# Far tail of a marker profile after several migration events

## Premises and conventions

A dopant atom is either substitutional and immobile, with concentration $C_s(x,t)$, or bound in a mobile dopant–defect species, with concentration $C_m(x,t)$. The premises are:

1. A substitutional atom becomes mobile at the rate $g$. A mobile species returns to a substitutional site at the rate $r$ and diffuses in between with diffusivity $D_m$. All three are constant in space and time.
2. At $t=0$ the marker is a plane source at $x=0$ with dose $Q$ per area, entirely substitutional. The crystal extends to infinity on both sides.
3. The main result is taken in the limit $rt\to\infty$ at fixed $x$, $gt$ and $L=\sqrt{D_m/r}$. The first correction in $1/(rt)$ is derived afterwards.

The balance equations are

$$\frac{\partial C_s}{\partial t}=-gC_s+rC_m,\qquad \frac{\partial C_m}{\partial t}=D_m\frac{\partial^2C_m}{\partial x^2}+gC_s-rC_m. \tag{1}$$

The scaled variables are $\xi=x/L$, $\theta=gt$ and $q=kL$, with the Fourier convention $\hat C(k)=\int C\,e^{-ikx}dx$. The profile is written $C=(Q/L)F(\xi)$, and $\xi>0$ throughout. The apparent decay length is defined by $\lambda=-(\partial\ln C/\partial x)^{-1}$.

## Step 1: the profile in Fourier space

Let $u=1+q^2$. Since $D_mk^2=rq^2$, equations (1) become a linear system whose matrix, multiplied by $t$, is

$$\begin{pmatrix}-\theta & rt\\ \theta & -rt\,u\end{pmatrix}.$$

Its eigenvalues obey $(\Lambda+\theta)(\Lambda+rt\,u)=\theta\,rt$. The initial vector $(Q,0)$ gives

$$\frac{\hat C_s}{Q}=\frac{(\Lambda_-+\theta)e^{\Lambda_+}-(\Lambda_++\theta)e^{\Lambda_-}}{\Lambda_--\Lambda_+}. \tag{2}$$

For large $rt$ the roots are

$$\Lambda_+=-\frac{\theta q^2}{u}+\frac{\theta^2q^2}{rt\,u^3}+O\big((rt)^{-2}\big),\qquad \Lambda_-=-rt\,u+O(1).$$

The term with $e^{\Lambda_-}$ is exponentially small because $u\ge1$. The amplitude of the other term is $1-\theta/(rt\,u^2)$ to first order. Hence

$$\frac{\hat C_s}{Q}=e^{-\theta q^2/u}\left[1+\frac{1}{rt}\left(\frac{\theta^2q^2}{u^3}-\frac{\theta}{u^2}\right)+O\big((rt)^{-2}\big)\right]. \tag{3}$$

In the slow mode $\hat C_m/\hat C_s=(\Lambda_++\theta)/(rt)$, which vanishes as $rt\to\infty$. In this limit the whole marker is therefore substitutional, $C=C_s$, and

$$\frac{\hat C}{Q}=e^{-\theta}\exp\!\left(\frac{\theta}{1+q^2}\right). \tag{4}$$

Expanding the second exponential gives Poisson weights $e^{-\theta}\theta^n/n!$ for $n$ migration events. Each event contributes a factor $1/(1+q^2)$, the transform of the displacement density $\tfrac12e^{-|\xi|}$. The term $n=0$ is the unmoved part, a delta function at $\xi=0$. For $n\ge1$, Basset's integral for the modified Bessel function $K_\nu$ inverts $(1+q^2)^{-n}$, so that for $\xi>0$

$$F(\xi)=e^{-\theta}\sum_{n=1}^{\infty}\frac{\theta^n}{n!}\,p_n(\xi),\qquad p_n(\xi)=\frac{\xi^{\,n-1/2}K_{n-1/2}(\xi)}{\sqrt\pi\,2^{\,n-1/2}(n-1)!}. \tag{5}$$

## Step 2: the tail as a contour integral

Without the delta function, the inverse transform of (4) is

$$F(\xi)=\frac{e^{-\theta}}{2\pi}\int_{-\infty}^{\infty}e^{iq\xi}\left[e^{\theta/(1+q^2)}-1\right]dq .$$

The bracket falls off as $q^{-2}$, and $|e^{iq\xi}|\le1$ in the upper half-plane. The path can therefore be closed there by a large arc whose contribution vanishes. The one singularity enclosed is the essential singularity at $q=i$, so the path shrinks to a counterclockwise circle around it. The term $-1$ then multiplies an entire function and drops out.

Put $q=i(1-\delta)$. Then $dq=-i\,d\delta$, $iq\xi=-\xi+\xi\delta$ and

$$u=1+q^2=\delta(2-\delta),\qquad \frac1u=\frac1{2\delta}+\frac1{2(2-\delta)}.$$

The second fraction is regular at $\delta=0$ and equals

$$\frac1{2(2-\delta)}=\frac14+\frac{\delta}{4(2-\delta)}.$$

Together with the factor $e^{-\theta}$, the constant $\tfrac14$ produces $e^{-3\theta/4}$:

$$F=e^{-\xi-3\theta/4}\,\frac1{2\pi i}\oint e^{\xi\delta+\theta/(2\delta)}\,G(\delta)\,d\delta,\qquad G(\delta)=\exp\!\left[\frac{\theta\delta}{4(2-\delta)}\right]. \tag{6}$$

The circle encloses $\delta=0$ and has a radius below 2.

## Step 3: a series of Bessel functions

Choose the radius and define $z$ by

$$\rho=\sqrt{\frac{\theta}{2\xi}},\qquad z=2\xi\rho=\sqrt{2\theta\xi},$$

with $\rho<2$. On $\delta=\rho e^{i\varphi}$ the two terms of the exponent combine to $\xi\delta+\theta/(2\delta)=z\cos\varphi$. For every integer $j$ the integral representation of the modified Bessel function $I_j$ then gives

$$\frac1{2\pi i}\oint\delta^{\,j}e^{\xi\delta+\theta/(2\delta)}d\delta=\frac{\rho^{\,j+1}}{\pi}\int_0^\pi e^{z\cos\varphi}\cos[(j+1)\varphi]\,d\varphi=\rho^{\,j+1}I_{j+1}(z). \tag{7}$$

Since $\delta/(2-\delta)=\sum_{m\ge1}(\delta/2)^m$, the expansion $G=\sum_j a_j\delta^{\,j}$ has coefficients $a_j\ge0$, with $a_0=1$ and $a_1=\theta/8$. It converges uniformly on the circle, so it can be integrated term by term:

$$F=e^{-\xi-3\theta/4}\sum_{j=0}^{\infty}a_j\,\rho^{\,j+1}I_{j+1}(z). \tag{8}$$

Let $F_0=e^{-\xi-3\theta/4}\rho I_1(z)$ be the term $j=0$. All terms are non-negative, and Soni's inequality gives $I_{j+1}(z)\le I_1(z)$ for $z>0$. Therefore

$$F_0\le F\le F_0\,e^{\varepsilon},\qquad \varepsilon=\frac{\theta\rho}{4(2-\rho)}. \tag{9}$$

## Step 4: the logarithm of the tail

Two quantities must be controlled. The large-argument form $I_1(z)\simeq e^z/\sqrt{2\pi z}$ requires $z\gg1$, that is $\xi\gg1/\theta$. The bound (9) fixes the logarithm up to a vanishing remainder if $\theta\rho\ll1$, that is $\xi\gg\theta^3$. Together these conditions imply $\xi\gg\theta$: for $\theta\ge1$ because $\theta\le\theta^3$, and for $\theta<1$ because $\theta<1/\theta$. Hence $\rho\ll1$ as well.

Inserting $\rho$ and $z$ into $F_0$ gives

$$\boxed{\;\ln\frac{CL}{Q}=-\frac xL+\sqrt{\frac{2gt\,x}{L}}-\frac{3gt}{4}+\ln\frac{(gt)^{1/4}}{2^{3/4}\sqrt{2\pi}\,(x/L)^{3/4}}+o(1)\;} \tag{10}$$

for $x/L\gg1/(gt)$ and $x/L\gg(gt)^3$, in the limit $rt\to\infty$. The first three terms form the exponent. The fourth is the logarithm of an algebraic prefactor.

## Step 5: the apparent decay length

For any function $f$ that is analytic near the circle, denote by $\langle f\rangle$ the contour integral in (6) with $f(\delta)$ inserted, divided by the same integral without it. Differentiating $e^{-\xi+\xi\delta}$ with respect to $\xi$ brings down $-(1-\delta)$, so

$$\frac L\lambda=-\frac{F'}{F}=1-\langle\delta\rangle,\qquad \langle\delta\rangle=\frac{\sum_j a_j\rho^{\,j+2}I_{j+2}(z)}{\sum_j a_j\rho^{\,j+1}I_{j+1}(z)}. \tag{11}$$

Soni's inequality, applied term by term, gives $\langle\delta\rangle\le\rho$. For a lower bound, keep the term $j=0$ in the numerator and use (9) in the denominator:

$$\rho\,\frac{I_2(z)}{I_1(z)}\,e^{-\varepsilon}\le\langle\delta\rangle\le\rho. \tag{12}$$

Under the conditions of (10), $I_2/I_1\to1$ and $\varepsilon\to0$. Hence $\langle\delta\rangle/\rho\to1$, and to leading order

$$\boxed{\;\frac{\lambda}{L}=\frac{1}{1-\sqrt{gtL/(2x)}}\;} \tag{13}$$

By (12), the right-hand side of (13) is also an upper bound on $\lambda/L$ whenever $\rho<1$.

The next term follows at fixed $\theta$ and $\xi\to\infty$. The term $j=1$ changes $\langle\delta\rangle$ by the relative amount $a_1\rho\,(I_3/I_2-I_2/I_1)$. The difference of the two ratios is $O(1/z)$, so this change does not contribute at order $1/\xi$. With $I_2/I_1=1-3/(2z)+O(z^{-2})$ and $\rho/z=1/(2\xi)$,

$$\frac L\lambda=1-\sqrt{\frac{\theta}{2\xi}}+\frac{3}{4\xi}+O(\xi^{-3/2}). \tag{14}$$

The term $3/(4\xi)$ is the contribution of the algebraic prefactor in (10).

## Step 6: number of events and the condition on $rt$

Let $f=\delta^{-m}h(\delta)$ with $h$ analytic for $|\delta|<2$ and $h(0)\ne0$. Expanding $hG$ in powers of $\delta$ and using (7), each further power carries a factor $\rho$, while the ratios of Bessel functions of fixed order tend to 1. At fixed $\theta$ and $\xi\to\infty$ this gives

$$\langle f\rangle\simeq\rho^{-m}h(0). \tag{15}$$

**Number of events.** The mean number $\bar n$ of events made by the atoms found at $\xi$ is the mean of $n$ with the terms of (5) as weights. It equals $e^{-\theta}\theta\,\partial_\theta(e^{\theta}F)/F=\langle\theta/u\rangle$. With $1/u=\delta^{-1}(2-\delta)^{-1}$, rule (15) yields

$$\bar n\simeq\frac{\theta}{2\rho}=\sqrt{\frac{gt\,x}{2L}}. \tag{16}$$

The mean number of events thus grows with distance, although the mean over all atoms stays at $gt$.

**Finite $rt$.** The bracket in (3) adds to $F$ a first-order term $F_1/(rt)$. Its coefficient is inverted along the same contour, with $q^2=u-1$:

$$\frac{F_1}{F}=\left\langle\frac{\theta^2}{u^2}-\frac{\theta^2}{u^3}-\frac{\theta}{u^2}\right\rangle\simeq-\frac{\theta^2}{8\rho^3}=-\sqrt{\frac{\theta\xi^3}{8}}. \tag{17}$$

The term in $u^{-3}$ dominates because it has the highest inverse power of $\rho$. The first-order correction to the substitutional tail is therefore small when

$$rt\gg\sqrt{\frac{gt}{8}}\left(\frac xL\right)^{3/2}. \tag{18}$$

This condition becomes stricter with increasing depth. It replaces the depth-independent requirement $rt\gg1$ in the far tail.

## Numerical illustration

Consider a model boron marker in silicon at 700 °C with $gt=$ 1. The temperature enters through $g$, $r$ and $L$. The model uses an assumed migration length $L=$ 10 nm, an assumed dose $Q=$ 0.1 nm$^{-2}$ and an assumed $rt=$ 100000. The tail is evaluated at $x=$ 100 nm, so $x/L=$ 10, $\rho=$ 0.224 and $z=$ 4.47.

The table compares the leading expressions, the expressions with the next term, and the sum (5) with its derivative. The derivative follows from $d(\xi^\nu K_\nu)/d\xi=-\xi^\nu K_{\nu-1}$.

| Quantity | Leading | With next term | Sum (5) |
|---|---|---|---|
| $\ln(CL/Q)$ | −6.28 | −9.44 | −9.52 |
| $\lambda$ (nm) | 12.9 | 11.7 | 11.8 |

In the first row, the leading value contains the three exponent terms of (10), and the next column adds the logarithm of the prefactor. In the second row, the two approximations are (13) and (14).

The sum gives a concentration of 7.34 × 10¹⁴ cm$^{-3}$ at this depth. The atoms there have made 2.83 migration events on average, compared with 1 for the whole marker. By (17), the asymptotic estimate of the relative first-order change of the concentration due to finite $rt$ is −1.1 × 10⁻⁴.

For this model marker, the leading formula gives an apparent decay length of 1.29 $L$, and the full sum gives 1.18 $L$. The leading value lies above the full one, as the bound (12) requires.

Depth $x$ is varied in the plot of the apparent decay length $\lambda$, with $gt=$ 1 and $L=$ 10 nm held fixed and in the limit $rt\to\infty$. The leading formula (13) lies well above the sum (5) near the source and approaches it with depth, while the next term in (14) removes most of the difference. All three curves approach the migration length $L$ only slowly and are still above it at the right edge.

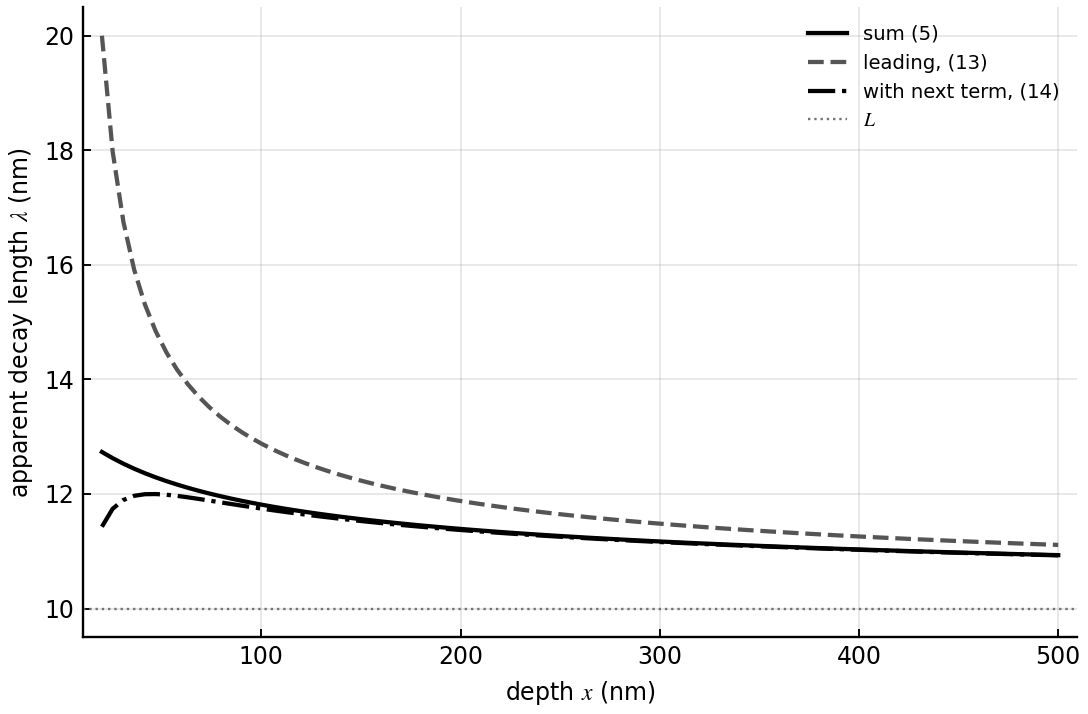

